# The Wigner correction to the transition-state rate

## Premises

**Student:** The Wigner correction multiplies the classical transition-state rate by $1+(\beta\hbar\omega)^2/24$. That factor contains neither the height of the barrier nor a transmission probability. From what premises does a tunnelling correction of this form follow?

**Lecturer:** From four. Write $\beta=1/(k_{\mathrm B}T)$, where $T$ is the temperature and $k_{\mathrm B}$ the Boltzmann constant.

*Premise 1.* The reaction is the motion of one Cartesian coordinate $x$ with mass $m$ and Hamiltonian $\hat H=\hat p^2/2m+V(\hat x)$. Any other degrees of freedom separate from $x$, both in the reactants and at the barrier, and supply the same factor to the corrected and the uncorrected rate.

*Premise 2.* The potential is smooth, equals zero in the reactant region far to the left, and has a single maximum, of height $V_0$, at $x=0$. On an interval around the maximum it is quadratic:

$$V(x)=V_0-\tfrac12 m\omega^2x^2. \tag{1}$$

The angular frequency of motion about the top is then imaginary, $i\omega$, and $\omega>0$ is its modulus. The potential (1) continued over the whole axis will be called the full parabola.

*Premise 3.* The system is in thermal equilibrium with Boltzmann statistics, described by the unnormalised density operator $\hat\rho=e^{-\beta\hat H}$.

*Premise 4.* The rate constant is $k=J/n_{\mathrm R}$. Here $J$ is the flux through $x=0$ carried by the positive-momentum half of the Wigner function of $\hat\rho$, and $n_{\mathrm R}$ is the density per unit length in the reactant region.

The correction factor is $\kappa=k/k_{\mathrm{cl}}$, where $k_{\mathrm{cl}}$ follows from the same prescription with the classical Boltzmann distribution. We shall expand in powers of $\hbar$ at fixed $\beta$, $m$ and $V$, and abbreviate

$$u=\beta\hbar\omega .$$

## The Wigner function and its flux

**Student:** Premise 4 speaks of the momentum of a particle at a definite position. How can that be squared with the uncertainty principle?

**Lecturer:** The Wigner function need not be a joint probability for two measurements, because we use it through its integrals. Label the matrix element of $\hat\rho$ between positions $x_1$ and $x_2$ by the midpoint $x=(x_1+x_2)/2$ and the separation $y=x_1-x_2$:

$$\rho(x,y)=\langle x+y/2|\hat\rho|x-y/2\rangle .$$

We take this kernel to vanish at large $|y|$ and define

$$w(x,p)=\int_{-\infty}^{\infty}dy\,e^{-ipy/\hbar}\rho(x,y),\qquad W=\frac{w}{2\pi\hbar}. \tag{2}$$

$W$ is the Wigner function, and $p$ enters it as a Fourier variable. The inverse transform is

$$\rho(x,y)=\int_{-\infty}^{\infty}dp\,e^{ipy/\hbar}\,W(x,p).$$

Setting $y=0$ gives the density. Differentiating once with respect to $y$ before setting $y=0$ gives the first moment:

$$n(x)=\int_{-\infty}^{\infty}dp\,W,\qquad \int_{-\infty}^{\infty}dp\,\frac pm\,W=\frac{\hbar}{im}\,\partial_y\rho\Big|_{y=0}. \tag{3}$$

For a pure state the kernel is $\psi(x+y/2)\,\psi^*(x-y/2)$, and the last expression becomes $(\hbar/2im)(\psi^*\psi'-\psi\psi^{*\prime})$, the quantum probability current. A prime denotes a derivative with respect to $x$. By linearity the identification holds for a mixture too. The flux of premise 4 is the part of this current that comes from $p>0$:

$$J=\int_0^\infty dp\,\frac pm\,W(0,p). \tag{4}$$

**Student:** The whole current is a quantum observable, but cutting the integral at $p=0$ is a classical idea. Why should positive $p$ at the top mean that the system goes on to products?

**Lecturer:** Look at how a Wigner function moves on the full parabola. The derivatives with respect to $x_1$ and $x_2$ are $\partial_1=\tfrac12\partial_x+\partial_y$ and $\partial_2=\tfrac12\partial_x-\partial_y$, so

$$\partial_1^2-\partial_2^2=2\,\partial_x\partial_y,\qquad \tfrac12(\partial_1^2+\partial_2^2)=\tfrac14\partial_x^2+\partial_y^2. \tag{5}$$

Under the transform (2), an integration by parts and a differentiation under the integral sign give the two replacement rules

$$\partial_y\to\frac{ip}{\hbar},\qquad y\to i\hbar\,\partial_p . \tag{6}$$

For a quadratic potential, $V(x+y/2)-V(x-y/2)=yV'(x)$ with no remainder. The von Neumann equation $i\hbar\,\partial_t\hat\rho=[\hat H,\hat\rho]$ for an arbitrary density operator therefore reads

$$i\hbar\,\partial_t\rho=-\frac{\hbar^2}{m}\,\partial_x\partial_y\rho+yV'\rho .$$

Applying (6) and dividing by $i\hbar$, we obtain

$$\partial_tW=-\frac pm\,\partial_xW+V'\,\partial_pW .$$

This is the classical Liouville equation, so $W$ is carried along classical trajectories. The trajectory that leaves $x=0$ with momentum $p$ is $x(t)=(p/m\omega)\sinh\omega t$. For $p>0$ it came from the far left, goes to the far right and crosses the top once. Hence (4) counts no trajectory twice and none that turns back.

**Student:** That shows the absence of recrossing. It does not show that (4) equals the flux a scattering calculation would give.

**Lecturer:** That is why (4) is listed as a premise. We shall compute the scattering flux for the full parabola separately and compare the two. The Liouville equation already has one consequence: it contains no $\hbar$, so on the parabola the correction has to come from the equilibrium distribution.

## The thermal Wigner function to second order

**Student:** To find that distribution, don't we need the eigenstates of $\hat H$?

**Lecturer:** A differential equation in $\beta$ is enough. Since $\hat\rho=e^{-\beta\hat H}$ commutes with $\hat H$, it obeys the Bloch equation in the symmetric form

$$\partial_\beta\hat\rho=-\tfrac12(\hat H\hat\rho+\hat\rho\hat H).$$

In the position representation, $\hat H$ on the left acts on $x_1$ and $\hat H$ on the right acts on $x_2$. With the second identity in (5),

$$\partial_\beta\rho=\frac{\hbar^2}{8m}\,\partial_x^2\rho+\frac{\hbar^2}{2m}\,\partial_y^2\rho-\frac{V(x+y/2)+V(x-y/2)}{2}\,\rho .$$

The odd powers of $y$ cancel in the average of the two potentials:

$$\frac{V(x+y/2)+V(x-y/2)}{2}=V+\frac{y^2}{8}V''+\frac{y^4}{384}V''''+\dots$$

By (6), the term with $\partial_y^2$ becomes $-p^2/2m$, and $y^2$ becomes $-\hbar^2\partial_p^2$. With the classical energy $H=p^2/2m+V(x)$, the result is

$$\partial_\beta w=-Hw+\frac{\hbar^2}{8}\left(\frac1m\,\partial_x^2w+V''\,\partial_p^2w\right)+O(\hbar^4). \tag{7}$$

Every omitted term carries a fourth or higher even derivative of $V$. At $\beta=0$ the density operator is the identity and its kernel is $\delta(y)$, so the initial condition is $w=1$.

**Student:** You expanded in $y$, yet $y$ runs over the whole axis in (2). What makes that legitimate?

**Lecturer:** Rule (6) turns each power of $y$ into one power of $\hbar$, so ordering the terms by $y$ is ordering them by $\hbar$. At this stage we use the result as a formal series and determine its coefficients; we shall sum it for the parabola afterwards. The equation contains even powers of $\hbar$ and the initial condition contains none, so the series runs in $\hbar^2$. At zeroth order, $\partial_\beta w=-Hw$ gives $w=e^{-\beta H}$. We therefore put

$$w=e^{-\beta H}\left[1+\hbar^2\chi(x,p,\beta)+O(\hbar^4)\right],\qquad \chi=0\ \text{ at }\ \beta=0 .$$

The bracket in (7) is already multiplied by $\hbar^2$, so the zeroth-order function suffices inside it. The two derivatives are

$$\partial_x^2e^{-\beta H}=\left(\beta^2V'^2-\beta V''\right)e^{-\beta H},$$

$$\partial_p^2e^{-\beta H}=\left(\frac{\beta^2p^2}{m^2}-\frac{\beta}{m}\right)e^{-\beta H}.$$

On the left of (7), the derivative of the exponential produces $-Hw$, which cancels the same term on the right. What remains at order $\hbar^2$ is

$$\partial_\beta\chi=-\frac{\beta V''}{4m}+\frac{\beta^2V'^2}{8m}+\frac{\beta^2p^2V''}{8m^2}.$$

The first term collects two equal contributions, one from each derivative. Integration from $0$ to $\beta$ gives

$$\chi=-\frac{\beta^2V''}{8m}+\frac{\beta^3V'^2}{24m}+\frac{\beta^3p^2V''}{24m^2}. \tag{8}$$

## The flux at the top

**Student:** The rate is a ratio. If you correct the flux, you must correct the reactant density too. Could the two corrections cancel?

**Lecturer:** By premise 2 the potential is constant in the reactant region, so all its derivatives vanish there and (8) gives $\chi=0$. The density in (3) keeps its classical value,

$$n_{\mathrm R}=\frac{1}{2\pi\hbar}\int_{-\infty}^{\infty}dp\,e^{-\beta p^2/2m}=\sqrt{\frac{m}{2\pi\beta\hbar^2}} .$$

The same is true at every order, because $e^{-\beta p^2/2m}$ solves the complete Bloch equation where $V=0$. Thus $n_{\mathrm R}$ drops out of the ratio of rates, and

$$\kappa=\frac{J}{J_{\mathrm{cl}}}. \tag{9}$$

For the classical flux, insert $w=e^{-\beta H}$ into (4) and use the variable $s=\beta p^2/2m$, for which $(p/m)\,dp=ds/\beta$:

$$J_{\mathrm{cl}}=\frac{e^{-\beta V_0}}{2\pi\hbar\beta}\int_0^\infty ds\,e^{-s}=\frac{e^{-\beta V_0}}{2\pi\hbar\beta}. \tag{10}$$

The classical rate constant is then $k_{\mathrm{cl}}=e^{-\beta V_0}/\sqrt{2\pi m\beta}$. It is free of $\hbar$ and has the dimension of a velocity, as a flux divided by a density per unit length must.

**Student:** At the top, $V'=0$ and $V''=-m\omega^2$. The first term of (8) is then positive and the last is negative. Which one wins?

**Lecturer:** In terms of $u$ and $s$, the first contributes $u^2/8$ to $\hbar^2\chi$. The last contributes $-u^2\beta p^2/24m=-u^2s/12$. So

$$w(0,p)=e^{-\beta V_0}\,e^{-s}\left[1+\frac{u^2}{8}-\frac{u^2s}{12}+O(u^4)\right]. \tag{11}$$

Insert this into (4) and divide by (10):

$$\kappa=\int_0^\infty ds\,e^{-s}\left[1+\frac{u^2}{8}-\frac{u^2s}{12}\right]+O(u^4).$$

The integrals of $e^{-s}$ and of $s\,e^{-s}$ both equal $1$, so the coefficient of $u^2$ is $\tfrac18-\tfrac1{12}=\tfrac1{24}$. The positive term wins, and to order $\hbar^2$ the correction factor is

$$\boxed{\kappa_{\mathrm W}=1+\frac{(\beta\hbar\omega)^2}{24}} \tag{12}$$

The height $V_0$ is absent because $e^{-\beta V_0}$ multiplies both fluxes. The mass enters through $\omega^2=|V''(0)|/m$. At fixed curvature of the potential, $\kappa_{\mathrm W}-1$ is therefore proportional to $1/(mT^2)$.

**Student:** I get a different coefficient. Equipartition says that the mean kinetic energy is $k_{\mathrm B}T/2$, so the mean of $s$ is $\tfrac12$. That gives $\tfrac18-\tfrac1{24}=\tfrac1{12}$.

**Lecturer:** Your average has the weight $dp\,e^{-s}$, proportional to $s^{-1/2}e^{-s}\,ds$, and that is the weight for the density. What you have derived is

$$n(0)=n_{\mathrm R}\,e^{-\beta V_0}\left[1+\frac{u^2}{12}+O(u^4)\right].$$

The flux carries the extra factor $p/m$, which changes the weight to $e^{-s}\,ds$ and the mean of $s$ to $1$. The two results together give the change in the flux per particle at the top, $J/n(0)$, relative to its classical value:

$$\frac{1+u^2/24}{1+u^2/12}=1-\frac{u^2}{24}+O(u^4).$$

To this order there are more particles at the top than classically, and they move more slowly. The loss of speed removes half of the gain in density.

## The next term

**Student:** I still distrust (11). Its bracket turns negative for $s>\tfrac32+12/u^2$, and you integrated through that region to infinity. How do you know that integrating term by term gives the right coefficient, and what comes next in the series?

**Lecturer:** Both questions are settled by solving (7) in closed form for the full parabola. The omitted terms then vanish, since $V$ has no derivative beyond the second. The full parabola has no flat reactant region and no lowest energy, so for it we define $w$ as the solution of (7) that starts from $w=1$, and we define $\kappa$ by (9). Let

$$\varepsilon=H-V_0=\frac{p^2}{2m}-\frac12m\omega^2x^2,$$

and try

$$w=e^{-\beta V_0}\,A(\beta)\,e^{-B(\beta)\varepsilon},\qquad A(0)=1,\quad B(0)=0 .$$

The derivatives needed in (7) are

$$\frac1m\,\partial_x^2w=\left(B^2m\omega^4x^2+B\omega^2\right)w,$$

$$V''\,\partial_p^2w=\left(-\frac{B^2\omega^2p^2}{m}+B\omega^2\right)w .$$

Their sum is $2\omega^2(B-B^2\varepsilon)\,w$, which depends on $x$ and $p$ through $\varepsilon$. After division by $w$, equation (7) becomes

$$\frac1A\frac{dA}{d\beta}-\varepsilon\,\frac{dB}{d\beta}=-\varepsilon+\left(\frac{\hbar\omega}{2}\right)^2\left(B-B^2\varepsilon\right).$$

This must hold for every $\varepsilon$, so the terms linear in $\varepsilon$ and the constant terms agree separately:

$$\frac{dB}{d\beta}=1+\left(\frac{\hbar\omega}{2}\right)^2B^2,\qquad \frac{d\ln A}{d\beta}=\left(\frac{\hbar\omega}{2}\right)^2B .$$

Separation of variables in the first equation gives $\arctan(\hbar\omega B/2)=u/2$. The right side of the second is then $(\hbar\omega/2)\tan(u/2)$, whose integral is $-\ln\cos(u/2)$. Hence

$$B=\frac{2}{\hbar\omega}\tan\frac u2,\qquad A=\frac{1}{\cos(u/2)}. \tag{13}$$

For $0<u<\pi$ both are finite and positive, so $w$ is positive everywhere. Their expansions are $A=1+u^2/8+\dots$ and $B/\beta=1+u^2/12+\dots$, which reproduce (11). The negative values you found come from replacing the factor $e^{-u^2s/12}$ by its first two terms.

The momentum integral can now be done without expanding. At $x=0$ we have $\varepsilon=p^2/2m$ and $(p/m)\,dp=d\varepsilon$, so (4) gives $J=e^{-\beta V_0}A/(2\pi\hbar B)$. Dividing by (10),

$$\kappa_{\mathrm{par}}=\frac{\beta A}{B}=\frac{u/2}{\sin(u/2)},\qquad 0<u<\pi . \tag{14}$$

To expand it, put $v=u/2$ and invert $\sin v/v=1-v^2/6+v^4/120-\dots$ as a geometric series. The coefficient of $v^2$ is $\tfrac16$, and that of $v^4$ is $\tfrac1{36}-\tfrac1{120}=\tfrac7{360}$. Therefore

$$\kappa_{\mathrm{par}}=1+\frac{u^2}{24}+\frac{7}{360}\left(\frac u2\right)^4+O(u^6). \tag{15}$$

Integrating first and expanding afterwards gives the same $u^2/24$ as before. The first term neglected in (12) is $\tfrac{7}{360}(\beta\hbar\omega/2)^4$.

**Student:** But you changed the potential. The barrier of premise 2 is quadratic on a finite interval. Why should it share the coefficients of (15)?

**Lecturer:** Each order of the series for $w$ is built from the lower orders by differentiating with respect to $x$ and $p$, multiplying by derivatives of $V$, and integrating over $\beta$. None of these operations leaves the point $x$. By induction, each coefficient at $x=0$ is fixed by $V$ and its derivatives at $x=0$, and these are the same for the two potentials. The coefficients in (15) thus belong to every barrier that satisfies premise 2. The sum (14), as a function of $u$, has been established for the full parabola.

## Comparison with scattering

**Student:** Nothing has tunnelled so far. Every phase-space point in (4) has $x=0$ and hence a classical energy of at least $V_0$. Why call this a tunnelling correction?

**Lecturer:** The function $H(x,p)$ at a point of phase space is not an eigenvalue of $\hat H$. To sort the flux by quantum energy $E$, we use scattering states, which also gives the promised test of premise 4. For the full parabola, the stationary Schrödinger equation has the transmission probability given by Kemble's formula,

$$P(E)=\frac{1}{1+e^{-2\pi(E-V_0)/\hbar\omega}},$$

for every real $E$. A state incident from the left and normalised to $\delta(E-E')$ carries the incoming flux $1/(2\pi\hbar)$. With Boltzmann weights, the transmitted flux is

$$J_{\mathrm{sc}}=\frac{1}{2\pi\hbar}\int_{-\infty}^{\infty}dE\,P(E)\,e^{-\beta E}.$$

Introduce $\xi=2\pi(E-V_0)/\hbar\omega$ and $z=u/2\pi$, so that $\beta(E-V_0)=z\xi$. Division by (10) gives

$$\kappa_{\mathrm{sc}}=z\int_{-\infty}^{\infty}d\xi\,\frac{e^{-z\xi}}{1+e^{-\xi}}. \tag{16}$$

The integrand behaves as $e^{-z\xi}$ at large positive $\xi$ and as $e^{(1-z)\xi}$ at large negative $\xi$, so the integral converges for $0<z<1$. The substitution $q=e^{-\xi}$ turns it into Euler's beta integral, which the reflection formula for the gamma function evaluates:

$$\kappa_{\mathrm{sc}}=z\int_0^\infty dq\,\frac{q^{z-1}}{1+q}=\frac{\pi z}{\sin\pi z}=\frac{u/2}{\sin(u/2)},\qquad 0<u<2\pi .$$

This is the function in (14). On the full parabola, premise 4 therefore gives the scattering flux throughout $0<u<\pi$. The Wigner route stops at $u=\pi$, where $A$ and $B$ diverge, whereas the scattering integral extends the same formula up to $u=2\pi$. We use the name $\kappa_{\mathrm{par}}$ for it on this larger interval too.

**Student:** Then is $u^2/24$ the flux that passes below the top, in units of the classical flux?

**Lecturer:** Split (16) at $\xi=0$ to find out. Classical transmission is $1$ above the top and $0$ below it, and contributes $z\int_0^\infty e^{-z\xi}d\xi=1$. Below the top, tunnelling adds a gain $G$, which we write with $\xi$ replaced by $-\xi$. Above the top, reflection with probability $1-P=1/(1+e^{\xi})$ subtracts a loss $L$. Thus

$$\kappa_{\mathrm{par}}=1+G-L,$$

$$G=z\int_0^\infty d\xi\,\frac{e^{z\xi}}{1+e^{\xi}},\qquad L=z\int_0^\infty d\xi\,\frac{e^{-z\xi}}{1+e^{\xi}}. \tag{17}$$

For small $z$ both start as $z\ln2$, because $\int_0^\infty d\xi/(1+e^\xi)=\ln2$. The tunnelling flux is thus of first order in $\hbar$, and reflection above the barrier cancels it at that order. The term $u^2/24$ is the leading part of the difference $G-L$.

## A bound on the truncation error

**Student:** Knowing the first neglected term does not bound the sum of all the neglected terms. How far can (12) be from the full-parabola value?

**Lecturer:** Combine the two integrals in (17):

$$\kappa_{\mathrm{par}}=1+2z\int_0^\infty d\xi\,\frac{\sinh z\xi}{1+e^{\xi}}.$$

Every term in the power series of $\sinh z\xi$ is positive, so the monotone convergence theorem allows integration term by term. The integrals that occur are

$$\int_0^\infty d\xi\,\frac{\xi^{2n-1}}{1+e^\xi}=(2n-1)!\,\eta(2n),$$

where $\eta(r)=1-2^{-r}+3^{-r}-\dots$ is the Dirichlet eta function. The factorials cancel against those in the series of $\sinh z\xi$, leaving

$$\kappa_{\mathrm{par}}=1+2\sum_{n=1}^\infty\eta(2n)\,z^{2n}. \tag{18}$$

With $\eta(2)=\pi^2/12$ and $\eta(4)=7\pi^4/720$, the terms $n=1$ and $n=2$ are again $u^2/24$ and $\tfrac{7}{360}(u/2)^4$.

The series for $\eta(2n)$ alternates with decreasing terms, so $0<\eta(2n)<1$. The remainder $\Delta=\kappa_{\mathrm{par}}-\kappa_{\mathrm W}$ is the part of (18) with $n\ge2$. It exceeds its first term, since all terms are positive. It is smaller than the geometric series obtained by replacing each $\eta(2n)$ by $1$. Hence

$$\frac{7}{360}\left(\frac u2\right)^4<\Delta<\frac{2z^4}{1-z^2},\qquad 0<z<1 . \tag{19}$$

**Student:** What, then, is the range of validity of (12)?

**Lecturer:** It is the expansion through order $\hbar^2$ under the four premises: a separable coordinate, a barrier quadratic around its top with a flat reactant region, Boltzmann equilibrium, and the positive-momentum flux. For the full parabola it lies below the scattering result by an amount that obeys (19), provided $u<2\pi$, that is, $T>\hbar\omega/(2\pi k_{\mathrm B})$. As $u$ approaches $2\pi$, the polynomial (12) stays finite while $\kappa_{\mathrm{par}}$ diverges, so the error grows without limit.

Compare $\kappa_{\mathrm W}$ with $\kappa_{\mathrm{par}}$, both plotted against $u$ together with the two bounds on $\kappa_{\mathrm{par}}$ that follow from (19). The two factors are almost indistinguishable at small $u$; at $u=\pi$, where the Wigner route stops, $\kappa_{\mathrm W}$ is 10 percent too low, and beyond that the gap widens rapidly. The lower bound, which adds only the first neglected term, also falls behind, while the upper bound stays close to $\kappa_{\mathrm{par}}$ over the whole range shown.

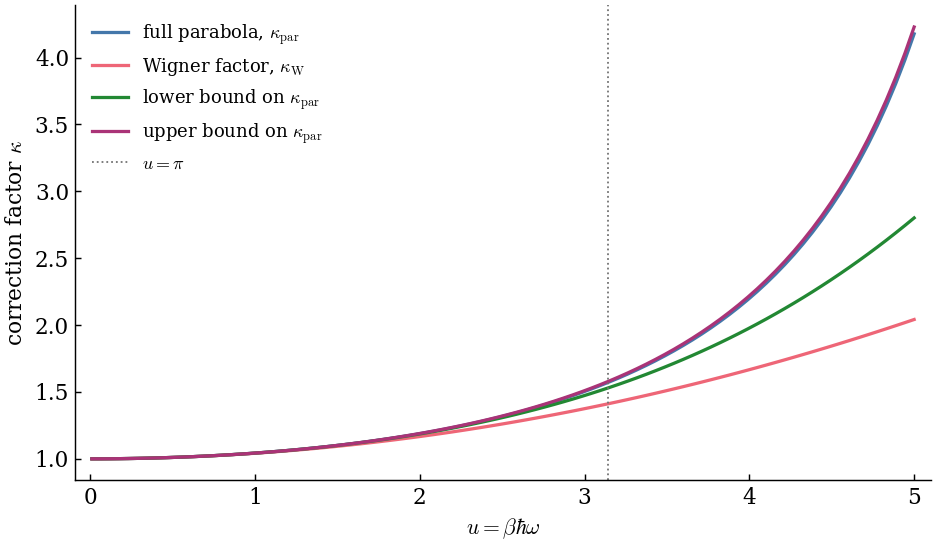

## A model of H + CH₄

**Student:** What does this give for the abstraction $\mathrm{H+CH_4\to H_2+CH_3}$ at 1000 K?

**Lecturer:** Represent the reaction by one separable coordinate with a parabolic barrier, and give the imaginary frequency an assumed modulus, expressed as a wavenumber, of $\tilde\nu$ = 1400 cm⁻¹. The numbers that follow belong to this model. With $c$ the speed of light, the angular frequency is $\omega=2\pi c\tilde\nu$ = 2.64 × 10¹⁴ s⁻¹. Then $\hbar\omega$ = 173.6 meV and $k_{\mathrm B}T$ = 86.17 meV, so $u$ = 2.014. This is below $\pi$, so both the Wigner flux (14) and the scattering integral (16) converge.

**Student:** But $u$ is larger than $1$. How can two terms of a series in $u$ be enough?

**Lecturer:** By (18), the series runs in powers of $z^2=(u/2\pi)^2$ with coefficients smaller than $2$, and here $z^2$ = 0.103. Equations (12), (14) and (19) give the following values.

| Quantity | Value |
|---|---|
| Term of order $\hbar^2$, $u^2/24$ | 0.1691 |
| Wigner factor $\kappa_{\mathrm W}$ | 1.1691 |
| Full-parabola factor $\kappa_{\mathrm{par}}$ | 1.1915 |
| First neglected term, $\tfrac{7}{360}(u/2)^4$ | 0.0200 |
| Remainder $\Delta$ | 0.0224 |
| Upper bound $2z^4/(1-z^2)$ | 0.0235 |

The remainder lies between the first neglected term and the upper bound, as (19) requires. The integrals (17) give a tunnelling gain $G$ = 0.351 and a reflection loss $L$ = 0.160, both in units of the classical flux. The term of order $\hbar^2$ accounts for 88 percent of their difference.

For this model at 1000 K, the Wigner correction multiplies the classical transition-state rate by $\kappa_{\mathrm W}$ = 1.169, which is 1.9 percent below the full-parabola factor of 1.191.